\section*{Diffusive propagation on a resistive wire: limits and scaling}

\subsection*{Premises and dimensionless groups}

I treat a wire and its return path as a uniform line with series resistance $R$, series inductance $L$, shunt capacitance $C$ and shunt conductance $G$, all per unit length and independent of frequency. Phasors carry the factor $e^{j\omega t}$, with $\omega=2\pi f$. The line equations are
\begin{equation}
\frac{dV}{dz}=-(R+j\omega L)I,\qquad \frac{dI}{dz}=-(G+j\omega C)V .
\end{equation}
Eliminating $I$ gives waves $e^{-\gamma z}$ towards $+z$, where
\begin{equation}
\gamma=\alpha+j\beta,\qquad \gamma^2=(R+j\omega L)(G+j\omega C),\qquad \alpha\ge 0. \label{eq:gamma}
\end{equation}
Here $\alpha$ is the attenuation constant in nepers per unit length and $\beta$ is the phase constant.

The six quantities $\gamma,\omega,R,L,C,G$ are built from three independent dimensions: resistance, length and time. I can therefore form three independent dimensionless groups, and I choose
\begin{equation}
\frac{\gamma}{\sqrt{\omega RC}},\qquad x=\frac{\omega L}{R},\qquad y=\frac{G}{\omega C}.
\end{equation}
Equation \eqref{eq:gamma} then reads
\begin{equation}
\gamma=\sqrt{\omega RC}\,\sqrt{j(1+jx)(1-jy)} . \label{eq:scaled}
\end{equation}
The group $x$ compares inductive with resistive series impedance, and $y$ compares leakage with displacement current.

\subsection*{The diffusive limit}

For $x\to0$ and $y\to0$ I use $\sqrt{j}=(1+j)/\sqrt2$ and obtain
\begin{equation}
\alpha=\beta=k_0,\qquad k_0=\sqrt{\frac{\omega RC}{2}} . \label{eq:diff}
\end{equation}
The phase and group velocities follow as
\begin{equation}
v_p=\frac{\omega}{\beta}=v_0=\sqrt{\frac{2\omega}{RC}},\qquad
v_g=\left(\frac{d\beta}{d\omega}\right)^{-1}=2v_0 . \label{eq:vel}
\end{equation}
The factor 2 comes from $\beta\propto\omega^{1/2}$. In the time domain the same limit is the diffusion equation $\partial V/\partial t=D\,\partial^2V/\partial z^2$ with $D=1/(RC)$, so that $v_0=\sqrt{2\omega D}$.

Over one wavelength $2\pi/\beta$ the amplitude falls by the factor $e^{-2\pi}$, to 0.187\% of its starting value. This factor contains none of the line parameters.

\subsection*{Small and large inductance}

I now keep $x$ and set $y=0$. The real and imaginary parts of $\gamma^2$ give $\alpha^2-\beta^2=-\omega RCx$, and its modulus gives $\alpha^2+\beta^2=\omega RC\sqrt{1+x^2}$. Hence
\begin{equation}
\alpha=k_0\sqrt{\sqrt{1+x^2}-x},\qquad
\beta=k_0\sqrt{\sqrt{1+x^2}+x}. \label{eq:full}
\end{equation}
The product $\alpha\beta=k_0^2$ does not depend on $L$: inductance lowers the attenuation by the factor by which it raises the phase constant.

For small $x$ I expand the roots:
\begin{equation}
\alpha=k_0\left(1-\frac{x}{2}+\frac{x^2}{8}+\dots\right),\qquad
\beta=k_0\left(1+\frac{x}{2}+\frac{x^2}{8}+\dots\right).
\end{equation}
For large $x$, $\sqrt{1+x^2}=x+1/(2x)-1/(8x^3)+\dots$, and I find
\begin{equation}
\alpha=\frac R2\sqrt{\frac CL}\left(1-\frac1{8x^2}+\dots\right),\qquad
\beta=\omega\sqrt{LC}\left(1+\frac1{8x^2}+\dots\right).
\end{equation}
Setting the leading forms equal locates the crossover. For $\alpha$ and for $\beta$ alike it lies at
\begin{equation}
x=\frac12,\qquad \omega=\frac{R}{2L}.
\end{equation}

The local exponents show how each parameter acts between the limits. With $t=x/\sqrt{1+x^2}$, logarithmic differentiation of \eqref{eq:full}, with the other parameters held fixed, gives
\begin{center}
\begin{tabular}{lcccc}
 & $\omega$ & $R$ & $L$ & $C$\\ \hline
$\alpha$ & $(1-t)/2$ & $(1+t)/2$ & $-t/2$ & $1/2$\\
$\beta$ & $(1+t)/2$ & $(1-t)/2$ & $t/2$ & $1/2$
\end{tabular}
\end{center}
The diffusive limit is $t=0$ and the inductive limit is $t=1$. Large $R$ or small $L$ leads to the former; small $R$ or large $L$ leads to the latter. Changing $C$ rescales $\gamma$ without moving this crossover.

\subsection*{Velocities through the crossover}

The exponent of $\beta$ in $\omega$ gives the velocity ratio directly:
\begin{equation}
\frac{v_g}{v_p}=\frac{2}{1+x/\sqrt{1+x^2}} .
\end{equation}
It falls from 2 at $x\to0$ to 1 at $x\to\infty$. To see the velocities themselves I introduce $v_\infty=1/\sqrt{LC}$ and $q=(\sqrt{1+x^2}-x)^2$, which runs from 1 down to 0 as $x$ grows. Then $x=(1-q)/(2\sqrt q)$, and
\begin{equation}
\frac{v_p}{v_\infty}=\sqrt{1-q},\qquad
\frac{v_g}{v_\infty}=(1+q)\sqrt{1-q}. \label{eq:q}
\end{equation}
The phase velocity stays below $v_\infty$. The group velocity reaches $v_\infty$ when $(1+q)^2(1-q)=1$, that is $q^2+q=1$, which means
\begin{equation}
x=\frac12\sqrt{\sqrt5-2}.
\end{equation}
The derivative of $v_g$ with respect to $q$ has the sign of $1-3q$. The maximum is therefore at $q=1/3$, or $x=1/\sqrt3$, where $v_g/v_\infty=(4/3)\sqrt{2/3}=$ 1.089.

The phase velocity climbs steadily towards $v_\infty$ without crossing it. The figure shows both velocities in units of $v_\infty$ against $x$, with $y=0$ held fixed. The group velocity starts at nearly twice the phase velocity, rises above $v_\infty$ and then approaches it from above.

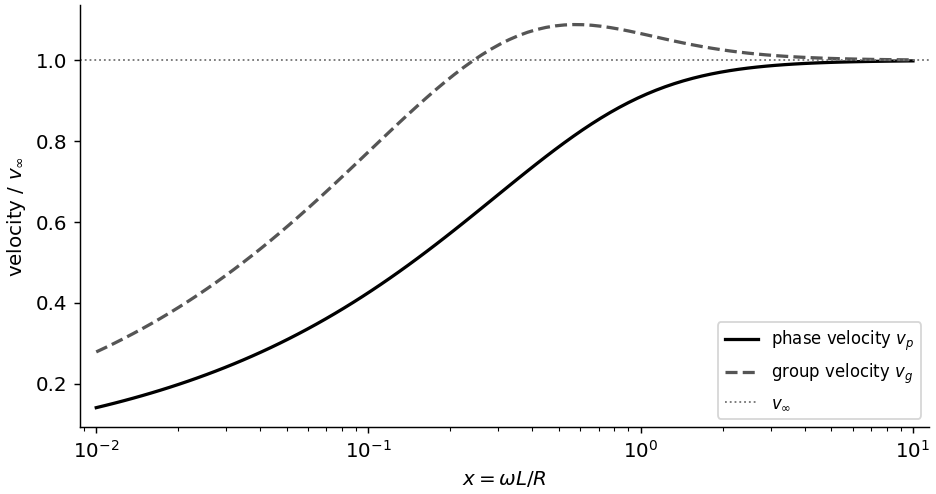

I check that this does not move a signal front faster than $v_\infty$. A unit step applied at $t=0$ to a semi-infinite line has the Laplace transform $e^{-\gamma(s)z}/s$, with
\begin{equation}
\gamma(s)=\sqrt{sC(R+sL)}=\frac{s}{v_\infty}+\frac R2\sqrt{\frac CL}+O(1/s)
\end{equation}
at large $|s|$. The transform has no singularity in the right half-plane. For $t<z/v_\infty$ I close the inversion contour there and get zero. The front speed is $v_\infty$, while $v_g$ above it describes the stationary phase of a band of attenuated components.

\subsection*{Small and large leakage}

With both groups small, the first-order expansion of \eqref{eq:scaled} is
\begin{equation}
\alpha=k_0\left(1-\frac{x-y}{2}\right),\qquad
\beta=k_0\left(1+\frac{x-y}{2}\right). \label{eq:first}
\end{equation}
Since $x\propto\omega$ and $y\propto1/\omega$, differentiation gives, to the same order,
\begin{equation}
v_p=v_0\left(1-\frac{x-y}{2}\right),\qquad
v_g=2v_0\left(1-\frac{3x}{2}-\frac y2\right), \label{eq:firstv}
\end{equation}
and $v_g/v_p=2(1-x-y)$. Inductance and leakage have opposite effects on $\alpha/\beta$, but both reduce the velocity ratio.

For large $y$ with $x=0$, I write $\gamma=\sqrt{RG}\,\sqrt{1+j/y}$ and expand:
\begin{equation}
\alpha=\sqrt{RG}\left(1+\frac1{8y^2}+\dots\right),\qquad
\beta=\frac{\omega C}{2}\sqrt{\frac RG}\left(1-\frac1{8y^2}+\dots\right).
\end{equation}
The leading $\beta$ is proportional to $\omega$, so $v_p=v_g=(2/C)\sqrt{G/R}$ in this limit. The leading forms meet those of \eqref{eq:diff} at $y=1/2$, or $\omega=2G/C$.

The diffusive window is thus
\begin{equation}
\frac{2G}{C}\ll\omega\ll\frac{R}{2L},
\end{equation}
and it requires $4GL\ll RC$. Inside it, $xy=GL/(RC)$ is independent of frequency. The sum $x+y$ is least when $x=y$, at
\begin{equation}
\omega_*=\sqrt{\frac{RG}{LC}} .
\end{equation}
At $\omega_*$ equation \eqref{eq:scaled} contains $(1+jx)(1-jx)=1+x^2$, a real factor, so $\alpha=\beta$ holds there for any size of $x$.

\subsection*{Short and long wires}

A finite length $\ell$ adds the group $\theta=k_0\ell$. I set $x=y=0$, drive the near end with an ideal voltage source and leave the far end open. Zero current at the far end gives $V(z)=V(\ell)\cosh\gamma(\ell-z)$, and the transfer function is
\begin{equation}
H=\frac{V(\ell)}{V(0)}=\frac1{\cosh s},\qquad s=(1+j)\theta .
\end{equation}
Its group delay $\tau$ is the frequency derivative of the phase lag $\mathrm{Im}\ln\cosh s$. Because $s^2=j\omega RC\ell^2$,
\begin{equation}
\tau=\frac{RC\ell^2}{2}\,\mathrm{Re}\,\frac{\tanh s}{s}.
\end{equation}
For small $\theta$, the series of $\ln\cosh s$ and $\tanh s$ give
\begin{equation}
|H|=1-\frac{\theta^4}{3}+\dots,\qquad
\tau=\frac{RC\ell^2}{2}\left(1-\frac{8\theta^4}{15}+\dots\right).
\end{equation}
For large $\theta$, $\ln\cosh s=s-\ln2+e^{-2s}+\dots$, so that
\begin{equation}
|H|=2e^{-\theta}\left(1-e^{-2\theta}\cos2\theta+\dots\right),
\end{equation}
\begin{equation}
\tau=\frac{\ell}{2v_0}\left[1+2e^{-2\theta}(\sin2\theta-\cos2\theta)+\dots\right].
\end{equation}
The delay passes from quadratic to linear in $\ell$, and the linear law is $\ell/v_g$. The leading delays cross at $\theta=1/2$; the leading amplitudes cross at $\theta=\ln2$.

\subsection*{Scaling the cross-section}

Let all transverse dimensions, including those of the return path, be multiplied by $\kappa$ at fixed resistivity and permittivity, with uniform current density. Then $R\propto\kappa^{-2}$, while $L$ and $C$ keep their values. In the diffusive limit with $y=0$,
\begin{equation}
\alpha\propto\kappa^{-1},\qquad v_p\propto\kappa,\qquad \frac{R}{2L}\propto\kappa^{-2}.
\end{equation}
Shrinking the cross-section therefore raises the attenuation and moves the inductive crossover to higher frequency.

\subsection*{Numbers for an intermediate copper wire}

I take $R=$ 1 $\Omega/\mu$m, $C=$ 0.2 fF/$\mu$m and $f=$ 5 GHz as given. For the corrections I use an assumed $L=$ 0.5 nH/mm and an assumed $G=$ 0.01 S/m. Results that contain $L$ or $G$ belong to this model wire.

The leading diffusive values need $R$, $C$ and $f$ alone. The attenuation length is $1/k_0=$ 564 $\mu$m, the wavelength is 3.54 mm, and the diffusion coefficient is 5 mm$^2$/ns. The small groups are $x=$ 0.0157 and $y=$ 0.159\%. I compare the leading forms \eqref{eq:diff} and \eqref{eq:vel}, the first-order forms \eqref{eq:first} and \eqref{eq:firstv}, and the full values from \eqref{eq:gamma}. For the full group velocity I use
\begin{equation}
\frac1{v_g}=\mathrm{Im}\,\frac{j\left[L(G+j\omega C)+C(R+j\omega L)\right]}{2\gamma}.
\end{equation}
\begin{center}
\begin{tabular}{lccc}
 & leading & first order & full\\ \hline
$\alpha$ (mm$^{-1}$) & 1.772 & 1.760 & 1.760\\
$\beta$ (mm$^{-1}$) & 1.772 & 1.785 & 1.785\\
$v_p$ ($\mu$m/ps) & 17.72 & 17.60 & 17.60\\
$v_g$ ($\mu$m/ps) & 35.45 & 34.59 & 34.60
\end{tabular}
\end{center}

The crossovers in frequency bracket the operating point:
\begin{center}
\begin{tabular}{lc}
condition & frequency\\ \hline
leakage crossover, $y=1/2$ & 15.9 MHz\\
$x=y$, where $\alpha=\beta$ & 1.59 GHz\\
$v_g=v_\infty$ (for $y=0$) & 77.3 GHz\\
inductive crossover, $x=1/2$ & 159 GHz\\
maximum of $v_g$ (for $y=0$) & 184 GHz
\end{tabular}
\end{center}
The limiting velocity of the model wire is $v_\infty=$ 100 $\mu$m/ps.

For the open-ended wire at the same frequency, the delay asymptotes cross at $\ell=$ 282 $\mu$m, where each equals $1/(4\omega)=$ 7.96 ps. The amplitude asymptotes cross at $\ell=$ 391 $\mu$m. Well below these lengths the delay approaches $RC\ell^2/2$; well above them it approaches $\ell/v_g$ with $v_g=2v_p$.